**Conventions.** Take $\hbar=c=1$ and an electron of mass $m$, energy $E>m$ and momentum $p$ in the static potential $V=-a/r$, with $0<a=Z\alpha<1$. Let $k=|\kappa|=j+1/2$, with $l=k$ for $\kappa=k$ and $l=k-1$ for $\kappa=-k$. The radial equations are

$$G'=-\frac{\kappa}{r}G+(E+m-V)F,\qquad F'=\frac{\kappa}{r}F-(E-m-V)G.$$

With $\eta=aE/p$, amplitude and phase are defined by $G\to\sqrt{(E+m)/p}\,\sin(pr+\eta\ln 2pr-l\pi/2+\sigma_\kappa)$.

**Why the gamma functions cancel.** Put $\gamma=\sqrt{k^2-a^2}$ with $2\gamma$ noninteger, $s=\pm\gamma$, $\nu=am/p$ and $w^2=(s+i\eta)(-\kappa+i\nu)$. The Coulomb solutions are $G_s=\sqrt{(E+m)/p}\,\mathrm{Re}\,\Phi_s$ and $F_s=-\sqrt{(E-m)/p}\,\mathrm{Im}\,\Phi_s$, where

$$\Phi_s=w\,\frac{e^{\pi\eta/2}|\Gamma(s+i\eta)|}{\Gamma(2s+1)}(2pr)^s e^{-ipr}\,{}_1F_1(s+1+i\eta;2s+1;2ipr).$$

Their large-$r$ form gives, with the same root $w$,

$$\sigma_\kappa(s)=\arg w-\arg\Gamma(s+1+i\eta)+\frac{\pi}{2}(l+1-s).$$

Only $w$ and $l$ depend on the sign of $\kappa$. For $s=\gamma$, the difference $D=\sigma_k-\sigma_{-k}$ is therefore

$$D_0=-\arctan\frac{am}{kp}\pmod\pi.$$

It vanishes as $m/E$ at high energy. For $p\ll m$ it becomes the nonrelativistic step $\sigma_l-\sigma_{l-1}=-\arctan(\eta/l)$, with $l=k$.

**Where the point nucleus enters.** Discarding $s=-\gamma$ presupposes that $V=-a/r$ holds down to the origin. Take instead a charged shell, with $V=-a/R$ for $r<R$. The exterior wave is proportional to $(G_\gamma,F_\gamma)+b\,(G_{-\gamma},F_{-\gamma})$, so its phase shifts by

$$\Delta_\kappa=\arg\left[1+b\,e^{i[\sigma_\kappa(-\gamma)-\sigma_\kappa(\gamma)]}\right].\tag{1}$$

From here on $k=1$. Continuity with the interior spherical Bessel solution fixes $b$:

$$\left.\frac FG\right|_R=\frac{\kappa q}{E+a/R+m}\,\frac{j_{1-l}(qR)}{j_l(qR)},\qquad q^2=(E+a/R)^2-m^2.\tag{2}$$

**The first correction.** Let $R\to0$ at fixed $E$. For $\kappa=-1$ the ratio (2) tends to $-t$, with $t=1/a-\cot a$. Just outside the shell the normalised wave becomes

$$(G,F)=A\left[(1,-u)(r/R)^{\gamma}+\beta\,(1,-1/u)(r/R)^{-\gamma}\right],\qquad u=\frac{1-\gamma}{a},$$

where $A=G_\gamma(R)$. Matching gives $\beta=-uC$, with $C=(u-t)/(1-ut)$.

The Wronskian $G_\gamma F-F_\gamma G$ is constant for $r>R$. It equals $-\sin\Delta_\kappa$ at infinity and $A^2\beta(u-1/u)$ at $R$. Since $(1-u^2)/(1+u^2)=\gamma$, the leading order is

$$\Delta_\kappa=-\gamma C\,(G_\gamma^2+F_\gamma^2)_{r=R}.$$

The mass has dropped out of this matching, and for $m=0$ the map $(G,F,\kappa)\to(F,-G,-\kappa)$ preserves the radial equations. Hence the same $C$ serves for $\kappa=+1$.

The mass survives in the density, through $E|w|^2+m\,\mathrm{Re}\,w^2=E-\kappa\gamma m$. Thus

$$\Delta_\kappa=-\gamma CK\,\frac{E-\kappa\gamma m}{p},\qquad K=\frac{e^{\pi\eta}|\Gamma(\gamma+i\eta)|^2}{\Gamma(2\gamma+1)^2}(2pR)^{2\gamma}.$$

The terms in $E$ cancel in the difference:

$$\boxed{D-D_0=2\gamma^2CK\,\frac mp}$$

**The helicity limit survives.** Helicity states of given $j$ are the normalised sum and difference of the $\pm k$ waves, so the helicity-flip element of the $S$ matrix has modulus $|\sin D|$. The map above gives $D=0$ modulo $\pi$ at $m=0$, whatever the radius. The correction carries the same factor $m/p$ as $D_0$, however. Its relative size tends to $2\gamma^2CK/a\propto(pR)^{2\gamma}$ as $m\to0$.

**Size for tin.** Take $Z$ = 50, a kinetic energy of 10 MeV and an assumed shell radius of 5 fm. Then $a$ = 0.365, $\gamma$ = 0.931, $pR$ = 0.266, $C$ = 0.0678 and $K$ = 0.269. The point nucleus gives $D_0$ = −0.0178 rad, and the shell model gives:

| Quantity | Leading order in $R$ | Unexpanded (1) and (2) |
|---|---|---|
| $\Delta_{-1}$ (rad) | −0.0178 | −0.0157 |
| $\Delta_{+1}$ (rad) | −0.0163 | −0.0144 |
| $D-D_0$ (rad) | 0.00154 | 0.00127 |
| $(D-D_0)/\lvert D_0\rvert$ | 8.7 % | 7.2 % |

Each phase moves by more than half of $|D_0|$, yet $|D|$ falls by less than a tenth. With the unexpanded matching, the model's $j=1/2$ helicity-flip probability $\sin^2D$ is 0.86 times its point-nucleus value.

The relative correction $(D-D_0)/|D_0|$ is plotted against the kinetic energy for $Z$ = 50 and $R$ = 5 fm, with the table's 10 MeV marked. Although $D_0$ itself vanishes as $m/E$, the relative correction grows with energy, at leading order nearly as $(pR)^{2\gamma}$. The unexpanded result from (1) and (2) is close to the leading order at low energy and falls increasingly below it as $pR$ grows.

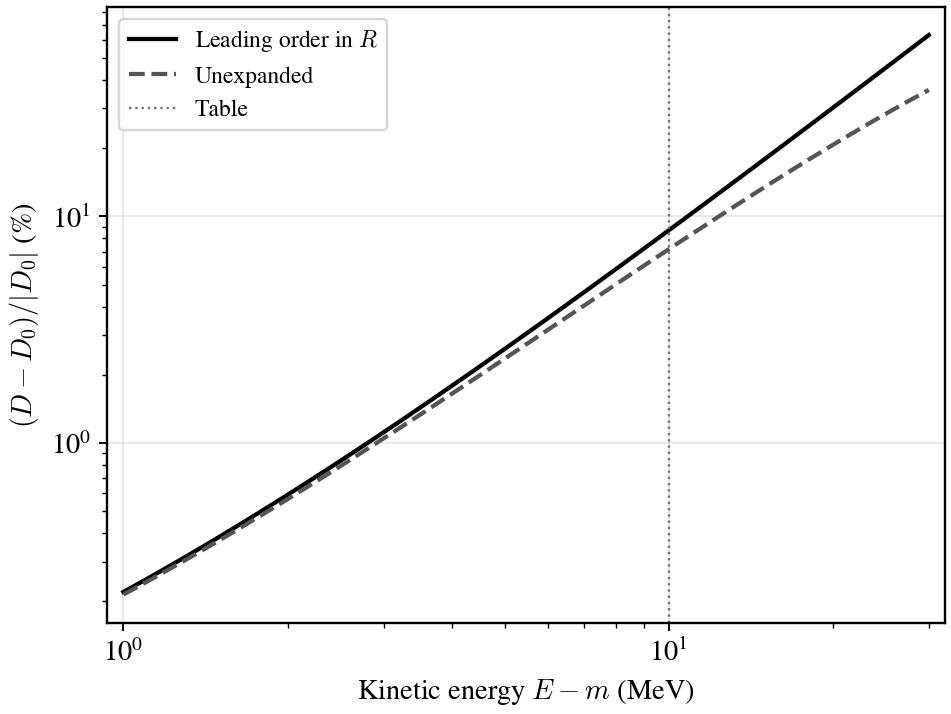

